## Appendix: Finite effective mass from screened exchange

### A.1 Premises and conventions

The system consists of $N$ electrons of mass $m$ and charge $-q_e$ in a volume $\mathcal V$ with periodic boundary conditions, together with a rigid uniform background of $N_b$ positive elementary charges. Units are SI, with the abbreviation $e^2=q_e^2/4\pi\varepsilon_0$ and the Bohr radius $a_0=\hbar^2/me^2$. The derivation rests on four premises.

- **P1.** The gas is neutral ($N=N_b$), non-relativistic, spin-unpolarised and at zero temperature. The thermodynamic limit is taken at fixed density $n=N/\mathcal V$.
- **P2.** Two electrons at distance $r$ interact through the static Yukawa potential $u(r)=(e^2/r)\exp(-\lambda r)$ with $\lambda>0$. The same potential, with the signs of the charges, acts between electrons and background and within the background. The screening wave number $\lambda$ is held fixed when occupation numbers are varied.
- **P3.** The energy is evaluated in the Hartree–Fock approximation, as the expectation value of the Hamiltonian in a Slater determinant of plane waves. In the reference state both spin states are filled for $k<k_F$ and empty for $k>k_F$.
- **P4.** From Section A.7 on, $\lambda$ is the Thomas–Fermi wave number, obtained from the linear, local density response of a free gas with the same density and the bare mass $m$.

Counting the states in the Fermi sphere gives $n=k_F^3/3\pi^2$, and the free Fermi energy is $E_F=\hbar^2k_F^2/2m$. The density parameter $r_s$ is defined by $(4\pi/3)(r_sa_0)^3=1/n$. Eliminating $n$ gives

$$
k_Fa_0=\frac{1}{\alpha r_s},\qquad \alpha=\left(\frac{4}{9\pi}\right)^{1/3}, \tag{A1}
$$

so that $\alpha$ = 0.521 is a geometrical constant. Two dimensionless quantities measure the strength of the interaction and of the screening:

$$
g=\frac{me^2}{\pi\hbar^2k_F}=\frac{1}{\pi k_Fa_0}=\frac{\alpha r_s}{\pi},\qquad x=\frac{\lambda^2}{4k_F^2}. \tag{A2}
$$

For an isotropic single-particle energy $\varepsilon(k)$, the effective mass $m^*$ is defined by the slope at the Fermi surface,

$$
\frac{\hbar^2k_F}{m^*}=\left.\frac{d\varepsilon}{dk}\right|_{k=k_F}. \tag{A3}
$$

The Fermi velocity is then $v_F^*=\hbar k_F/m^*$.

### A.2 The Hartree–Fock single-particle energy

The matrix elements of the interaction between plane waves are given by its Fourier transform. Integration over the directions of $\mathbf r$ leaves an elementary radial integral:

$$
v(q)=\int d^3r\,u(r)\exp(-i\mathbf q\cdot\mathbf r)=\frac{4\pi e^2}{q}\int_0^\infty dr\,\exp(-\lambda r)\sin qr=\frac{4\pi e^2}{q^2+\lambda^2}. \tag{A4}
$$

Let $n_{\mathbf k\sigma}$, equal to 0 or 1, be the occupation of the plane wave with wave vector $\mathbf k$ and spin $\sigma$. In a Slater determinant each pair of occupied states contributes a direct energy $v(0)/\mathcal V$. A pair with parallel spins contributes in addition an exchange energy $-v(|\mathbf k-\mathbf k'|)/\mathcal V$. The pairing of a state with itself may be included in both sums, because its direct and exchange terms cancel.

The direct terms then add up to $v(0)N^2/2\mathcal V$. By P2, the electron–background energy is $-v(0)NN_b/\mathcal V$ and the energy of the background is $v(0)N_b^2/2\mathcal V$. These three contributions form a complete square, and the total energy is

$$
E=\sum_{\mathbf k\sigma}\frac{\hbar^2k^2}{2m}\,n_{\mathbf k\sigma}+\frac{v(0)}{2\mathcal V}(N-N_b)^2-\frac{1}{2\mathcal V}\sum_{\mathbf k\mathbf k'\sigma}v(|\mathbf k-\mathbf k'|)\,n_{\mathbf k\sigma}n_{\mathbf k'\sigma}, \tag{A5}
$$

with $N=\sum_{\mathbf k\sigma}n_{\mathbf k\sigma}$.

The Fock operator built from such a determinant commutes with translations, so the plane waves are its eigenfunctions and solve the Hartree–Fock equations. The eigenvalues are the derivatives $\partial E/\partial n_{\mathbf k\sigma}$. The derivative of the second term in (A5) is proportional to $N-N_b$ and vanishes by P1. In the third term each occupation number appears in both factors, which cancels the factor $1/2$. Replacing $\mathcal V^{-1}\sum_{\mathbf k'}$ by $\int d^3k'/(2\pi)^3$ and inserting the occupations of P3 gives

$$
\varepsilon(k)=\frac{\hbar^2k^2}{2m}+\Sigma(k),\qquad \Sigma(k)=-\int_{k'<k_F}\frac{d^3k'}{(2\pi)^3}\,\frac{4\pi e^2}{|\mathbf k-\mathbf k'|^2+\lambda^2}. \tag{A6}
$$

The function $\Sigma(k)$ is the screened exchange self-energy. It carries no spin factor of 2, since exchange connects states of equal spin.

### A.3 Closed form of the self-energy

Take the polar axis along $\mathbf k$ and let $\mu$ be the cosine of the angle between $\mathbf k$ and $\mathbf k'$. The azimuthal integral gives $2\pi$, and the integral over $\mu$ gives a logarithm:

$$
\begin{aligned}
\Sigma(k)&=-\frac{e^2}{\pi}\int_0^{k_F}dk'\,k'^2\int_{-1}^{1}\frac{d\mu}{k^2+k'^2+\lambda^2-2kk'\mu}\\
&=-\frac{e^2}{2\pi k}\int_0^{k_F}dk'\,k'\ln\frac{(k+k')^2+\lambda^2}{(k-k')^2+\lambda^2}.
\end{aligned} \tag{A7}
$$

In the part of the integral that comes from the denominator of the logarithm, substitute $k'\to-k'$. The two parts then join into one integral of $k'\ln[(k+k')^2+\lambda^2]$ from $-k_F$ to $k_F$. With $w=k+k'$ the integrand becomes $(w-k)\ln(w^2+\lambda^2)$, which has the antiderivative

$$
P(w)=\tfrac12\left[(w-k)^2-k^2+\lambda^2\right]\ln(w^2+\lambda^2)-\tfrac12w^2+2kw-2k\lambda\arctan\frac{w}{\lambda}. \tag{A8}
$$

At both limits, $w=k\pm k_F$, the coefficient of the logarithm equals $\tfrac12(k_F^2-k^2+\lambda^2)$. The polynomial terms contribute $-2kk_F+4kk_F=2kk_F$ to the difference between the limits. Therefore

$$
\begin{aligned}
\Sigma(k)=-\frac{e^2k_F}{\pi}\Bigg[1&+\frac{k_F^2-k^2+\lambda^2}{4kk_F}\ln\frac{(k+k_F)^2+\lambda^2}{(k-k_F)^2+\lambda^2}\\
&-\frac{\lambda}{k_F}\left(\arctan\frac{k_F+k}{\lambda}+\arctan\frac{k_F-k}{\lambda}\right)\Bigg].
\end{aligned} \tag{A9}
$$

The value at the bottom of the band follows from the first line of (A7) with $k=0$, and the value at the Fermi surface from (A9) with $k=k_F$:

$$
\begin{aligned}
\Sigma(0)&=-\frac{2e^2k_F}{\pi}\left[1-\frac{\lambda}{k_F}\arctan\frac{k_F}{\lambda}\right],\\
\Sigma(k_F)&=-\frac{e^2k_F}{\pi}\left[1+x\ln\left(1+\frac1x\right)-2\sqrt x\,\arctan\frac{1}{\sqrt x}\right].
\end{aligned} \tag{A10}
$$

The occupied band has the width $W=E_F+\Sigma(k_F)-\Sigma(0)$. For $\lambda\to0$ both square brackets in (A10) tend to 1, and the width tends to the finite value $W_0=E_F+e^2k_F/\pi$.

### A.4 The slope as an integral over the Fermi surface

The integrand of (A6) is a function of the difference $\mathbf k-\mathbf k'$, so a gradient with respect to $\mathbf k$ can be replaced by minus the gradient with respect to $\mathbf k'$. For $\lambda>0$ the integrand is smooth. Differentiation under the integral sign is therefore allowed, and Gauss's theorem converts the volume integral into an integral over the Fermi surface:

$$
\nabla_{\mathbf k}\Sigma=\int_{k'<k_F}\frac{d^3k'}{(2\pi)^3}\,\nabla_{\mathbf k'}v(|\mathbf k-\mathbf k'|)=\frac{k_F^2}{(2\pi)^3}\oint d\Omega'\,\hat{\mathbf k}'\,v(|\mathbf k-k_F\hat{\mathbf k}'|). \tag{A11}
$$

Here $\hat{\mathbf k}'$ is the outward unit normal and $d\Omega'$ the element of solid angle. Projection on the direction of $\mathbf k$ replaces $\hat{\mathbf k}'$ by $\mu$. Inserting (A4) and integrating over the azimuth gives, for $k>0$,

$$
\frac{d\Sigma}{dk}=\frac{e^2k_F}{2\pi k}\int_{-1}^{1}\frac{\mu\,d\mu}{A-\mu},\qquad A=\frac{k^2+k_F^2+\lambda^2}{2kk_F}. \tag{A12}
$$

Since $A-1=[(k-k_F)^2+\lambda^2]/2kk_F$ is positive, the denominator has no zero in the range of integration. Writing $\mu/(A-\mu)=A/(A-\mu)-1$ makes the integral elementary:

$$
\frac{d\Sigma}{dk}=\frac{e^2k_F}{\pi k}\left[\frac A2\ln\frac{A+1}{A-1}-1\right]. \tag{A13}
$$

Direct differentiation of (A9) gives the same expression.

The sign of the slope follows from the power series of the logarithm in $1/A$, which converges for $A>1$:

$$
\frac A2\ln\frac{A+1}{A-1}-1=\sum_{j=1}^{\infty}\frac{1}{(2j+1)A^{2j}}. \tag{A14}
$$

Every term is positive, so $\Sigma(k)$ and $\varepsilon(k)$ increase strictly with $k$. The states with $k<k_F$ are thus the lowest eigenstates of the Fock operator that they generate, and the occupation assumed in P3 is self-consistent.

### A.5 The effective mass

At $k=k_F$ the parameter $A$ takes the value $A_F=1+\lambda^2/2k_F^2=1+2x$, and $(A_F+1)/(A_F-1)=1+1/x$. Equation (A13) becomes

$$
\left.\frac{d\Sigma}{dk}\right|_{k_F}=\frac{e^2}{\pi}\,G(x),\qquad G(x)=\left(\frac12+x\right)\ln\left(1+\frac1x\right)-1. \tag{A15}
$$

The kinetic term in (A6) has the slope $\hbar^2k_F/m$. Inserting both slopes in (A3) and multiplying by $m/\hbar^2k_F$ gives $m/m^*=1+gG(x)$, with $g$ from (A2). In the original variables,

$$
\boxed{\;\frac{m}{m^*}=1+\frac{\alpha r_s}{\pi}\left[\frac12\left(1+\frac{\lambda^2}{2k_F^2}\right)\ln\left(1+\frac{4k_F^2}{\lambda^2}\right)-1\right]\;} \tag{A16}
$$

This result holds under P1–P3 for any $r_s>0$ and any $\lambda>0$.

**Sign and bounds.** By (A14), $G$ is positive and decreases as $x$ grows. The first term of the series is a lower bound on $G$. Replacing each coefficient $1/(2j+1)$ by $1/3$ gives an upper bound, a geometric series with the sum $1/[3(A_F^2-1)]$. Since $A_F^2-1=4x(1+x)$,

$$
\frac{1}{3(1+2x)^2}<G(x)<\frac{1}{12\,x(1+x)}. \tag{A17}
$$

For every $\lambda>0$ the mass is therefore finite and non-zero, with $0<m^*<m$. At fixed density it rises monotonically with $\lambda$ and tends to $m$ as $\lambda\to\infty$.

**The unscreened limit.** For $x\to0$ at fixed density, $G(x)$ grows as $-\tfrac12\ln x-1$, and $m^*$ tends to zero. The same singularity appears in the dispersion if $\lambda\to0$ is taken first, at $k\ne k_F$. Then $(A+1)/(A-1)=(k+k_F)^2/(k-k_F)^2$, and (A13) gives

$$
\left.\frac{d\Sigma}{dk}\right|_{\lambda\to0}=\frac{e^2}{\pi}\left[\ln\frac{2k_F}{|k-k_F|}-1\right]+o(1)\qquad(k\to k_F). \tag{A18}
$$

Equation (A12) locates the origin of this divergence. At $k=k_F$ and $\lambda=0$ its denominator is $1-\mu$, which vanishes in the forward direction, where the wave-vector transfer is zero. Screening changes the denominator to $1-\mu+2x$, which is at least $2x$, and so makes the slope finite.

### A.6 Consistency with Landau's relation

The density of states per unit volume at the Fermi level, for both spins together, is

$$
\mathcal N^*=\frac{2}{(2\pi)^3}\,\frac{4\pi k_F^2}{(d\varepsilon/dk)_{k_F}}=\frac{m^*k_F}{\pi^2\hbar^2}. \tag{A19}
$$

It is non-zero for $\lambda>0$ and vanishes with $m^*$ in the unscreened limit.

Landau's interaction function is $\mathcal V$ times the second derivative of the energy with respect to the occupation numbers. From (A5), at fixed $\lambda$ and $N_b$, it is $f_{\sigma\sigma'}=v(0)-\delta_{\sigma\sigma'}v(|\mathbf k-\mathbf k'|)$. For two wave vectors on the Fermi surface, $|\mathbf k-\mathbf k'|^2=2k_F^2(1-\mu)$. The average over parallel and antiparallel spins is then

$$
f^s(\mu)=v(0)-\frac{\pi e^2}{k_F^2}\,\frac{1}{A_F-\mu}. \tag{A20}
$$

The Landau parameters are defined here by the Legendre expansion $\mathcal N^*f^s(\mu)=\sum_lF_l^sP_l(\mu)$. The constant $v(0)$ does not contribute to $l=1$. The remaining integral is that of (A12), with the value $2G(x)$, so

$$
F_1^s=\frac32\,\mathcal N^*\int_{-1}^{1}d\mu\,\mu f^s(\mu)=-3\,\frac{m^*}{m}\,gG(x). \tag{A21}
$$

The interaction of P2 depends on particle separations and the background is uniform, so the model is Galilean invariant. For a normal Fermi liquid with this invariance, Landau's relation states that $m^*/m=1+F_1^s/3$. Inserting (A21) gives $(m^*/m)[1+gG(x)]=1$, which is again (A16).

### A.7 Thomas–Fermi screening

Premise P4 ties $\lambda$ to the density. Place an additional point charge $-q_e$ at the origin, and let $U(\mathbf r)$ be the potential energy of an electron in the field of this charge and of the density change $\delta n$ that it induces. In the Thomas–Fermi approximation the gas at each point is a free Fermi gas filled up to the kinetic energy $E_F-U(\mathbf r)$. Its density is $[2m(E_F-U)]^{3/2}/3\pi^2\hbar^3$. To first order in $U$,

$$
\delta n=-\mathcal N_0U,\qquad \mathcal N_0=\frac{3n}{2E_F}=\frac{mk_F}{\pi^2\hbar^2}. \tag{A22}
$$

Poisson's equation reads $-\nabla^2U=4\pi e^2[\delta(\mathbf r)+\delta n]$. Inserting (A22) and taking the Fourier transform gives $(q^2+4\pi e^2\mathcal N_0)\,U(q)=4\pi e^2$. The screened potential thus has the Yukawa form (A4), with

$$
\lambda^2=4\pi e^2\mathcal N_0=\frac{4k_F}{\pi a_0},\qquad x=\frac{1}{\pi k_Fa_0}=g. \tag{A23}
$$

The two parameters of (A2) now coincide, and the mass ratio becomes a function of the single variable $g=\alpha r_s/\pi$:

$$
\frac{m}{m^*}=1+h(g),\qquad h(g)=g\left[\left(\frac12+g\right)\ln\left(1+\frac1g\right)-1\right]. \tag{A24}
$$

Setting $x=g$ in (A17) and multiplying by $g$ gives

$$
\frac{g}{3(1+2g)^2}<h(g)<\frac{1}{12(1+g)}. \tag{A25}
$$

Hence $0<h<1/12$. Under P1–P4 the mass ratio obeys $12/13<m^*/m<1$ at every density.

### A.8 The high-density limit

High density means $r_s\to0$, and hence $g\to0$. The singular part of $h$ is separated by writing $\ln(1+1/g)=-\ln g+\ln(1+g)$:

$$
h(g)=-\frac g2\,(\ln g+2)+\rho(g),\qquad \rho(g)=-g^2\ln g+g\left(\frac12+g\right)\ln(1+g). \tag{A26}
$$

Since $0<\ln(1+g)<g$, the remainder $\rho$ is of order $g^2\ln g$. Inverting (A24) gives

$$
\frac{m^*}{m}-1=-\frac{h}{1+h}=-h+\frac{h^2}{1+h}, \tag{A27}
$$

in which the last term is of order $g^2\ln^2g$. Substituting (A26) and $g=\alpha r_s/\pi$ yields

$$
\frac{m^*}{m}-1=\frac{\alpha r_s}{2\pi}\,(\ln r_s+C)+O(r_s^2\ln^2r_s),\qquad C=2+\ln\frac{\alpha}{\pi}, \tag{A28}
$$

with $C$ = 0.203. As $r_s\to0$ the logarithm outgrows the constant, so that

$$
\boxed{\;\frac{m^*}{m}-1\sim\frac{\alpha r_s}{2\pi}\ln r_s\qquad(r_s\to0)\;} \tag{A29}
$$

The right-hand side is negative for $r_s<1$ and tends to zero, so $m^*$ approaches $m$ from below. The ratio $\lambda/k_F=2\sqrt g$ vanishes in this limit, and $G$ diverges logarithmically as it does in the unscreened gas. Here, however, the prefactor $g$ vanishes as well, and the product $gG(g)$ goes to zero.

How far does the high-density form describe the mass? The plot compares $m^*/m$ from (A24) with the leading term of (A28) as functions of $r_s$, with $\lambda$ at its Thomas–Fermi value throughout: the curves merge as $r_s\to0$, but the high-density form crosses 1 at $r_s$ = 0.816 and has the wrong sign of $m^*/m-1$ at the density of the aluminium model of Section A.9. The full result stays between $12/13$ and 1 and passes through a shallow minimum of 0.951 near $r_s$ = 1.7.

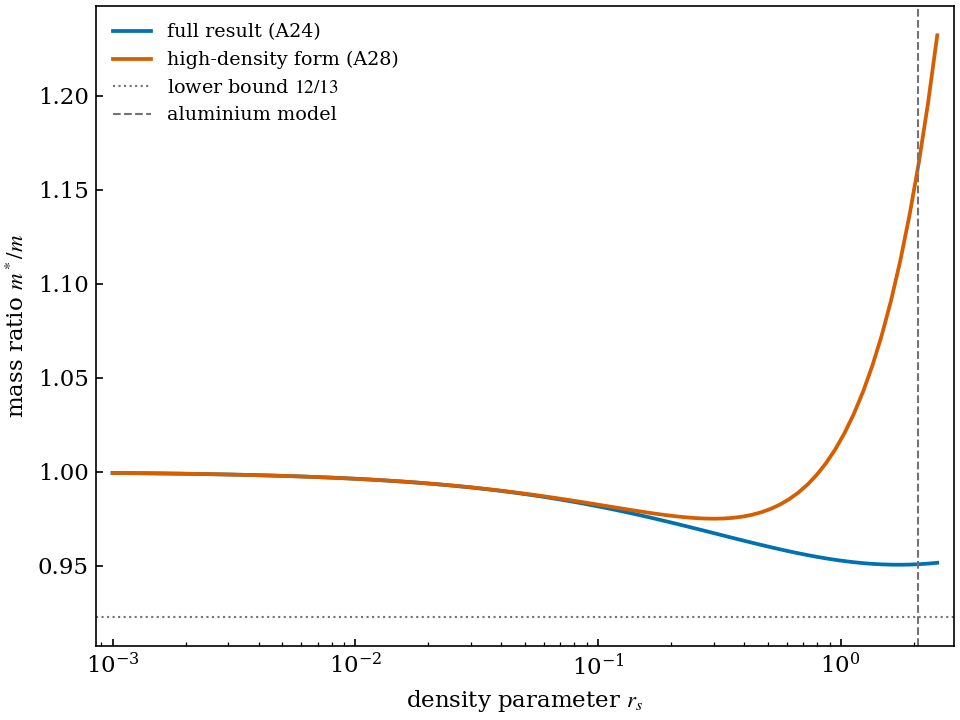

### A.9 Numerical illustration: a jellium model of aluminium

Aluminium is represented by a uniform gas obeying P1–P4, with an assumed conduction-electron density of $n$ = 180 nm⁻³. All values below belong to this model and are not measured properties of the metal.

| Quantity | Obtained from | Value |
|---|---|---|
| Fermi wave number $k_F$ | $(3\pi^2n)^{1/3}$ | 17.5 nm⁻¹ |
| Free Fermi energy $E_F$ | $\hbar^2k_F^2/2m$ | 11.62 eV |
| Density parameter $r_s$ | (A1) | 2.08 |
| Coupling $g=x$ | (A2), (A23) | 0.344 |
| Screening wave number $\lambda$ | (A23) | 20.5 nm⁻¹ |
| Self-energy $\Sigma(0)$ | (A10) | −2.75 eV |
| Self-energy $\Sigma(k_F)$ | (A10) | −1.99 eV |
| Slope function $G(g)$ | (A15) | 0.150 |
| Exchange correction $h(g)$ | (A24) | 0.0517 |

The correction $h$ lies between the bounds 0.0403 and 0.0620 given by (A25). The occupied band has the width $W$ = 12.4 eV, compared with $W_0$ = 19.6 eV for unscreened exchange at the same density.

The leading term displayed in (A28) is positive for $r_s>\exp(-C)$ = 0.816, and the model lies in this range. That term equals 0.161 here, whereas (A27) gives the negative value −0.0491 for $m^*/m-1$. The mass at this density is therefore evaluated from the full expression (A24), which gives

$m^*/m$ = 0.951.

By (A21) the corresponding Landau parameter is $F_1^s$ = −0.147. Screened exchange raises the Fermi velocity of the model from the free value $\hbar k_F/m$ = 2.02 × 10⁶ m/s to the finite value $v_F^*$ = 2.13 × 10⁶ m/s, and it lowers the density of states at the Fermi level by 4.9 per cent.